\section*{Ashkin--Teller and clock models: one bond, three cells and the chain}

\subsection*{The model}

I take a model adlayer on a metal surface. Its adsorption sites form a lattice $j_1\mathbf a_1+j_2\mathbf a_2$ whose two primitive vectors are exchanged by a mirror. At half coverage I allow four p$(2\times1)$ patterns, with site occupations
\begin{equation}
\nu(j_1,j_2)=\tfrac12\left[1+(-1)^{j_1}\cos\theta+(-1)^{j_2}\sin\theta\right],
\qquad \theta=\frac{\pi n}{2},\quad n=0,1,2,3 .
\end{equation}
The filled rows run along $\mathbf a_2$ for $n=0,2$ and along $\mathbf a_1$ for $n=1,3$. Patterns $n$ and $n+2$ differ by a shift of one row.

I divide a strip along the mirror line into cells and give each cell one pattern, referred to a common origin. The energy is a sum over bonds between neighbouring cells. I assume that a bond energy is unchanged when the same translation or mirror acts on both patterns. The translations reverse $\cos\theta$ or $\sin\theta$ and the mirror exchanges the two, so these operations act on the four angles as the symmetry group of a square. The 16 ordered pairs of patterns then fall into three classes: equal patterns, patterns differing by $\pm\pi/2$ (an orientation wall), and patterns differing by $\pi$ (an antiphase wall). The wall energies $\varepsilon_o$ and $\varepsilon_a$, counted from the energy of an equal pair, are assumed parameters independent of the temperature $T$.

I encode a pattern in two Ising variables and their product,
\begin{equation}
s=\cos\theta+\sin\theta,\qquad t=\cos\theta-\sin\theta,\qquad \sigma=st=\cos2\theta .
\end{equation}
For $n=0,1,2,3$ this gives $(s,t)=(+,+),(+,-),(-,-),(-,+)$. An orientation wall flips one of $s$ and $t$, an antiphase wall flips both, and $\sigma$ records the direction of the rows. With primes marking the second cell of a bond, the Ashkin--Teller Hamiltonian is
\begin{equation}
-\frac{H}{k_BT}=\sum_{\text{bonds}}\left[K(ss'+tt')+K_4\,ss'tt'\right].
\label{eq:AT}
\end{equation}
All couplings in these notes are dimensionless. The Boltzmann weights of an equal pair, an orientation wall and an antiphase wall are
\begin{equation}
w_0=e^{2K+K_4},\qquad w_1=e^{-K_4},\qquad w_2=e^{-2K+K_4}.
\label{eq:weights}
\end{equation}
Setting $w_1/w_0=e^{-\varepsilon_o/k_BT}$ and $w_2/w_0=e^{-\varepsilon_a/k_BT}$, I find
\begin{equation}
K=\frac{\varepsilon_a}{4k_BT},\qquad K_4=\frac{2\varepsilon_o-\varepsilon_a}{4k_BT}.
\label{eq:couplings}
\end{equation}
Up to an additive constant, Eq.~\eqref{eq:AT} therefore represents every bond energy that my premises allow.

\subsection*{Two cells and one bond}

The smallest interacting system has two cells. Its 16 weights, ordered by $n$ and $n'$, form the matrix
\begin{equation}
M=\begin{pmatrix}
w_0&w_1&w_2&w_1\\
w_1&w_0&w_1&w_2\\
w_2&w_1&w_0&w_1\\
w_1&w_2&w_1&w_0
\end{pmatrix}.
\end{equation}
Each entry is a function $W(u,v)=e^{K(u+v)+K_4uv}$ of the bond variables $u=ss'$ and $v=tt'$. Since $s'=su$ and $t'=tv$, I have for $a,b\in\{0,1\}$
\begin{equation}
\sum_{s',t'}W(ss',tt')\,s'^{\,a}t'^{\,b}=s^at^b\sum_{u,v}W(u,v)\,u^av^b .
\label{eq:eigvec}
\end{equation}
The four mutually orthogonal functions $1$, $s$, $t$ and $st$ are thus eigenvectors of $M$. The last sum gives their eigenvalues:
\begin{align}
\lambda_0&=w_0+2w_1+w_2=2e^{K_4}\cosh2K+2e^{-K_4} &&\text{for } 1,\label{eq:l0}\\
\lambda_1&=w_0-w_2=2e^{K_4}\sinh2K &&\text{for } s \text{ and for } t,\label{eq:l1}\\
\lambda_2&=w_0-2w_1+w_2=2e^{K_4}\cosh2K-2e^{-K_4} &&\text{for } st.\label{eq:l2}
\end{align}

Every row of $M$ sums to $\lambda_0$, so the partition function of the pair is $4\lambda_0$. The bond carries an orientation wall with probability $P_o=2w_1/\lambda_0$ and an antiphase wall with probability $P_a=w_2/\lambda_0$. The sums in Eq.~\eqref{eq:eigvec}, divided by $\lambda_0$, are thermal averages:
\begin{equation}
\langle u\rangle=\langle v\rangle=\frac{\lambda_1}{\lambda_0}=1-P_o-2P_a,\qquad
\langle uv\rangle=\langle\sigma\sigma'\rangle=\frac{\lambda_2}{\lambda_0}=1-2P_o .
\label{eq:bondavg}
\end{equation}
Substituting Eqs.~\eqref{eq:l0}--\eqref{eq:l2}, I obtain two combinations that locate the special points:
\begin{align}
\lambda_0\lambda_2-\lambda_1^2&=8\sinh2K_4,\label{eq:testI}\\
\lambda_1-\lambda_2&=4e^{-K}\sinh(K-K_4).\label{eq:testP}
\end{align}

\subsection*{The special points on one bond}

I define the three comparison models by their bond terms in $-H/k_BT$. These are $Kss'$ for the Ising model, $J\cos(\theta-\theta')$ with $\theta=2\pi n/q$ and $n=0,\dots,q-1$ for the $q$-state clock model, and $J_P\,\delta_{nn'}$ for the Potts model.

At $K_4=0$ the weight factorises into $e^{Kss'}e^{Ktt'}$, which describes two independent Ising bonds. One Ising bond has the eigenvalues $2\cosh K$ and $2\sinh K$, and Eqs.~\eqref{eq:l0}--\eqref{eq:l2} reduce to their products,
\begin{equation}
\lambda_0=4\cosh^2K,\qquad \lambda_1=4\cosh K\sinh K,\qquad \lambda_2=4\sinh^2K .
\label{eq:isingeig}
\end{equation}
By Eqs.~\eqref{eq:bondavg} and \eqref{eq:testI} the covariance of $u$ and $v$ is $8\sinh(2K_4)/\lambda_0^2$, so the two Ising bonds are correlated at every other value of $K_4$. The definitions of $s$ and $t$ also give
\begin{equation}
ss'+tt'=2\cos(\theta-\theta'),\qquad ss'tt'=\cos2(\theta-\theta').
\label{eq:clockid}
\end{equation}
The point $K_4=0$ is therefore the four-state clock model with $K=J/2$. In the adlayer it means $\varepsilon_a=2\varepsilon_o$: one antiphase wall costs as much as two orientation walls.

At $K_4=K$ I use the fact that $(1+ss')(1+tt')$ equals 4 for equal patterns and vanishes otherwise. Hence
\begin{equation}
K(ss'+tt'+ss'tt')=K\left(4\delta_{nn'}-1\right),
\label{eq:pottsid}
\end{equation}
which is the four-state Potts bond with $K=J_P/4$, shifted by a constant. The eigenvalues become
\begin{equation}
\lambda_0=e^{-K}\left(e^{4K}+3\right),\qquad \lambda_1=\lambda_2=e^{-K}\left(e^{4K}-1\right).
\end{equation}
The eigenvectors $s$, $t$ and $st$ now share one eigenvalue, and Eq.~\eqref{eq:testP} shows that any $K_4\neq K$ splits it. In the adlayer this point means $\varepsilon_a=\varepsilon_o$.

\subsection*{Three cells in a ring, and any lattice}

A triangle is the smallest closed loop of distinct pairs, and I count its 64 states directly. The first cell has four choices. The three differences $n'-n$ taken around the ring must add to zero modulo 4, which leaves 16 possibilities. They are $(0,0,0)$ once, $(0,2,2)$ in three orders, $(0,1,3)$ in six orders, and $(1,1,2)$ and $(3,3,2)$ in three orders each. Thus
\begin{equation}
Z_3=4\left(w_0^3+3w_0w_2^2+6w_0w_1^2+6w_1^2w_2\right).
\label{eq:count}
\end{equation}
The same sum over states is $\operatorname{Tr}M^3$, so that
\begin{equation}
Z_3=\lambda_0^3+2\lambda_1^3+\lambda_2^3 .
\label{eq:trace}
\end{equation}
Expanding the cubes in terms of $w_0$, $w_1$ and $w_2$ returns Eq.~\eqref{eq:count}. At the two special points the count gives
\begin{align}
Z_3\big|_{K_4=0}&=\left(2e^{3K}+6e^{-K}\right)^2,\\
Z_3\big|_{K_4=K}&=e^{-3K}\left(4e^{12K}+36e^{4K}+24\right).
\end{align}
The first bracket is the Ising triangle, with two aligned states and six others. The second is the Potts triangle at $K=J_P/4$, with 4 states in which all cells agree, 36 with one equal pair and 24 with none.

Equations~\eqref{eq:clockid} and \eqref{eq:pottsid} hold bond by bond, and the relabelling $n\leftrightarrow(s,t)$ is one-to-one in each cell. The triangle's results therefore extend to any finite lattice with $N_b$ bonds, in any dimension:
\begin{align}
Z_{\rm AT}(K,0)&=Z_{\rm Ising}(K)^2=Z_{\rm clock}^{(q=4)}(J), && K=J/2,\\
Z_{\rm AT}(K,K)&=e^{-N_bK}\,Z_{\rm Potts}^{(q=4)}(J_P), && K=J_P/4.
\end{align}

\subsection*{The chain}

For $N$ cells in a line, $M$ is the transfer matrix, and
\begin{equation}
Z_N^{\rm open}=4\lambda_0^{N-1},\qquad
Z_N^{\rm ring}=\lambda_0^N+2\lambda_1^N+\lambda_2^N .
\end{equation}
The weights are positive at finite couplings, so $\lambda_0$ exceeds both $|\lambda_1|$ and $|\lambda_2|$. For $N\to\infty$ the free energy per cell is then $-k_BT\ln\lambda_0$ with either boundary condition. This function is analytic for $T>0$, so the model strip has no phase transition at positive temperature.

In the open chain the pairs $(u,v)$ on different bonds are independent, each distributed as in the two-cell problem. The product $s_ps_{p+r}$ for cells $p$ and $p+r$ equals the product of the $r$ intervening values of $u$, and $\sigma_p\sigma_{p+r}$ is the corresponding product of $uv$. Equation~\eqref{eq:bondavg} gives
\begin{equation}
\langle s_ps_{p+r}\rangle=\langle t_pt_{p+r}\rangle=\left(\frac{\lambda_1}{\lambda_0}\right)^{r},\qquad
\langle\sigma_p\sigma_{p+r}\rangle=\left(\frac{\lambda_2}{\lambda_0}\right)^{r}.
\end{equation}
From here on I take $K>0$ and $K_4\ge0$. Then $\lambda_1>0$, and Eq.~\eqref{eq:testI} makes $\lambda_2$ positive too. The correlation lengths of the pattern and of the row direction, in units of the cell length, are
\begin{equation}
\xi_s=\frac{1}{\ln(\lambda_0/\lambda_1)},\qquad \xi_\sigma=\frac{1}{\ln(\lambda_0/\lambda_2)} .
\label{eq:xi}
\end{equation}
Equation~\eqref{eq:testI} implies $\xi_s/\xi_\sigma=2$ at the clock point and $\xi_s/\xi_\sigma<2$ for $K_4>0$. Equation~\eqref{eq:testP} implies that the ratio is above 1 for $K_4<K$, equals 1 at the Potts point, and is below 1 for $K_4>K$.

\subsection*{Comparison with the general clock chain}

For general $q$ the transfer matrix $e^{J\cos(\theta-\theta')}$ depends on $n-n'$ modulo $q$. Its eigenvectors are therefore $e^{\mathrm im\theta}$ with $m=0,\dots,q-1$, and its eigenvalues are
\begin{equation}
\Lambda_m=\sum_{d=0}^{q-1}e^{J\cos(2\pi d/q)}\,e^{-2\pi\mathrm imd/q}.
\end{equation}
I insert the absolutely convergent generating series of the modified Bessel functions,
\begin{equation}
e^{J\cos\phi}=\sum_{l=-\infty}^{\infty}I_l(J)\,e^{\mathrm il\phi},\qquad I_{-l}=I_l .
\label{eq:gen}
\end{equation}
The sum over $d$ equals $q$ when $l-m$ is a multiple of $q$ and vanishes otherwise. This leaves
\begin{equation}
\Lambda_m=q\sum_{k=-\infty}^{\infty}I_{m+kq}(J),\qquad \Lambda_{q-m}=\Lambda_m .
\label{eq:bessel}
\end{equation}

For $q=4$ I can sum these series without using the matrix. Evaluating Eq.~\eqref{eq:gen} at $\phi=0$, $\pi$ and $\pi/2$, and grouping the terms by $l$ modulo 4, I get
\begin{equation}
4e^{\pm J}=\Lambda_0\pm2\Lambda_1+\Lambda_2,\qquad 4=\Lambda_0-\Lambda_2 .
\end{equation}
The solution is
\begin{equation}
\Lambda_0=2\cosh J+2,\qquad \Lambda_1=\Lambda_3=2\sinh J,\qquad \Lambda_2=2\cosh J-2 .
\label{eq:four}
\end{equation}
With $K=J/2$ these are the eigenvalues of Eq.~\eqref{eq:isingeig}. The eigenvectors match as well, since $e^{\pm\mathrm i\theta}$ are linear combinations of $s$ and $t$, and $e^{2\mathrm i\theta}=\sigma$ at the four angles.

\subsection*{Numbers for the model strip}

I set $T=600$~K and assume $\varepsilon_a=0.20$~eV, which gives $K=0.9670$. For $\varepsilon_o$ I assume the four values in the table. Case A is the clock point, B lies between the special points, C is the Potts point, and D has $K_4>K$. All entries are properties of this model and follow from Eqs.~\eqref{eq:weights}, \eqref{eq:couplings}, \eqref{eq:l0}--\eqref{eq:l2} and \eqref{eq:xi}, with $Z_3$ evaluated in both ways.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & A & B & C & D\\
\hline
$\varepsilon_o$ (eV) & 0.10 & 0.15 & 0.20 & 0.25\\
$K_4$ & 0 & 0.4835 & 0.9670 & 1.4506\\
$\lambda_0$ & 9.062 & 12.687 & 19.335 & 30.593\\
$\lambda_1$ (twice) & 6.773 & 10.985 & 17.814 & 28.891\\
$\lambda_2$ & 5.062 & 10.220 & 17.814 & 29.655\\
$P_o$ & 0.2207 & 0.0972 & 0.0393 & 0.0153\\
$P_a$ & 0.0160 & 0.0185 & 0.0197 & 0.0202\\
$Z_3/w_0^3$, Eq.~\eqref{eq:count} & 4.5172 & 4.0793 & 4.0159 & 4.0068\\
$Z_3/w_0^3$, Eq.~\eqref{eq:trace} & 4.5172 & 4.0793 & 4.0159 & 4.0068\\
$\xi_s$ (cells) & 3.43 & 6.94 & 12.21 & 17.47\\
$\xi_\sigma$ (cells) & 1.72 & 4.63 & 12.21 & 32.12\\
$\xi_s/\xi_\sigma$ & 2.000 & 1.501 & 1.000 & 0.544\\
\hline
\end{tabular}
\end{center}

The ratio of the lengths is 2.000 in case A and 1.000 in case C, with B between them. In case D, $P_o<2P_a$, and by Eq.~\eqref{eq:bondavg} the row direction stays correlated over a longer distance than the pattern itself.

Equation~\eqref{eq:testP} makes the two correlation lengths change order at $K_4=K$, and to show this I plot Eq.~\eqref{eq:xi} against $\varepsilon_o$ on a logarithmic length scale, with $T=600$~K and $\varepsilon_a=0.20$~eV held fixed. At the clock point, $\varepsilon_o=0.10$~eV, $\xi_s$ is twice $\xi_\sigma$. Both lengths grow as orientation walls become more costly, but $\xi_\sigma$ grows faster and overtakes $\xi_s$ at the Potts point, $\varepsilon_o=0.20$~eV, where both equal 12.21 cells.

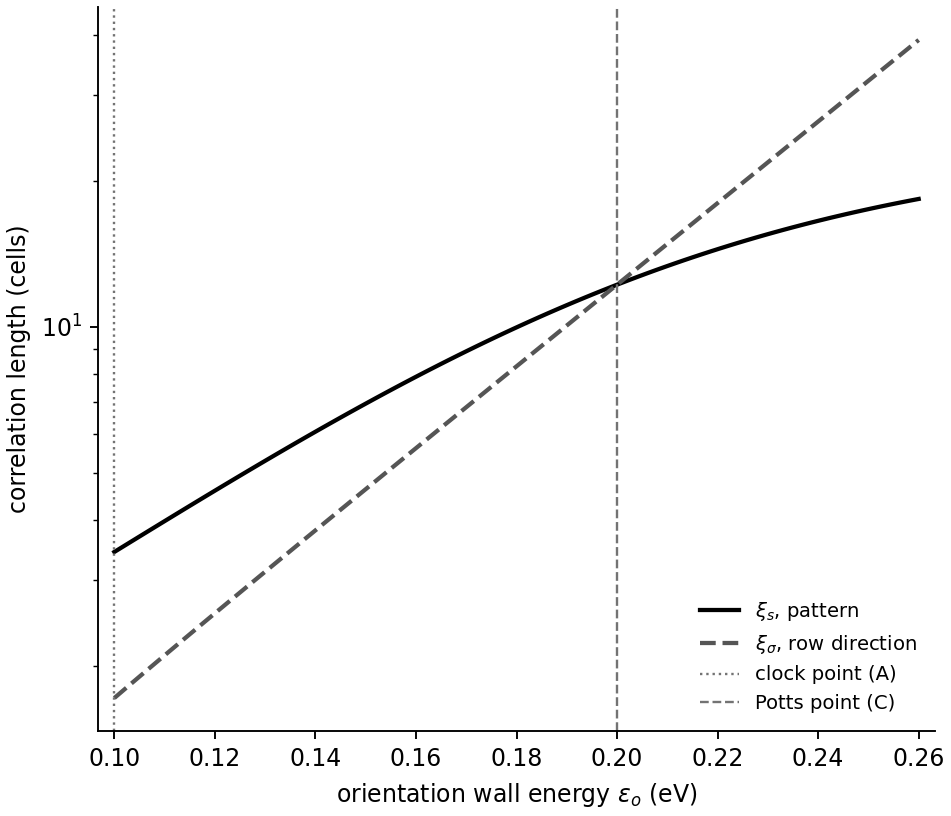

Case A is the clock chain with $J=1.9341$. To compare it with Eq.~\eqref{eq:bessel}, I write the three series for $q=4$ as
\begin{equation}
\begin{aligned}
\Lambda_0&=4(I_0+2I_4+2I_8+\cdots),\\
\Lambda_1&=4(I_1+I_3+I_5+I_7+\cdots),\\
\Lambda_2&=8(I_2+I_6+\cdots),
\end{aligned}
\end{equation}
and keep the Bessel functions of order up to $L$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $\Lambda_0$ & $\Lambda_1$ & $\Lambda_2$\\
\hline
$L=2$ & 8.71163 & 5.98181 & 5.05190\\
$L=4$ & 9.06211 & 6.73956 & 5.05190\\
$L=6$ & 9.06211 & 6.77245 & 5.06228\\
$L=8$ & 9.06228 & 6.77316 & 5.06228\\
Eq.~\eqref{eq:four} & 9.06228 & 6.77316 & 5.06228\\
\hline
\end{tabular}
\end{center}

Every $I_l(J)$ is positive for $J>0$, so the partial sums approach the eigenvalues of the single bond from below. At $L=8$ the largest of the three relative deficits is 1.3 parts per million.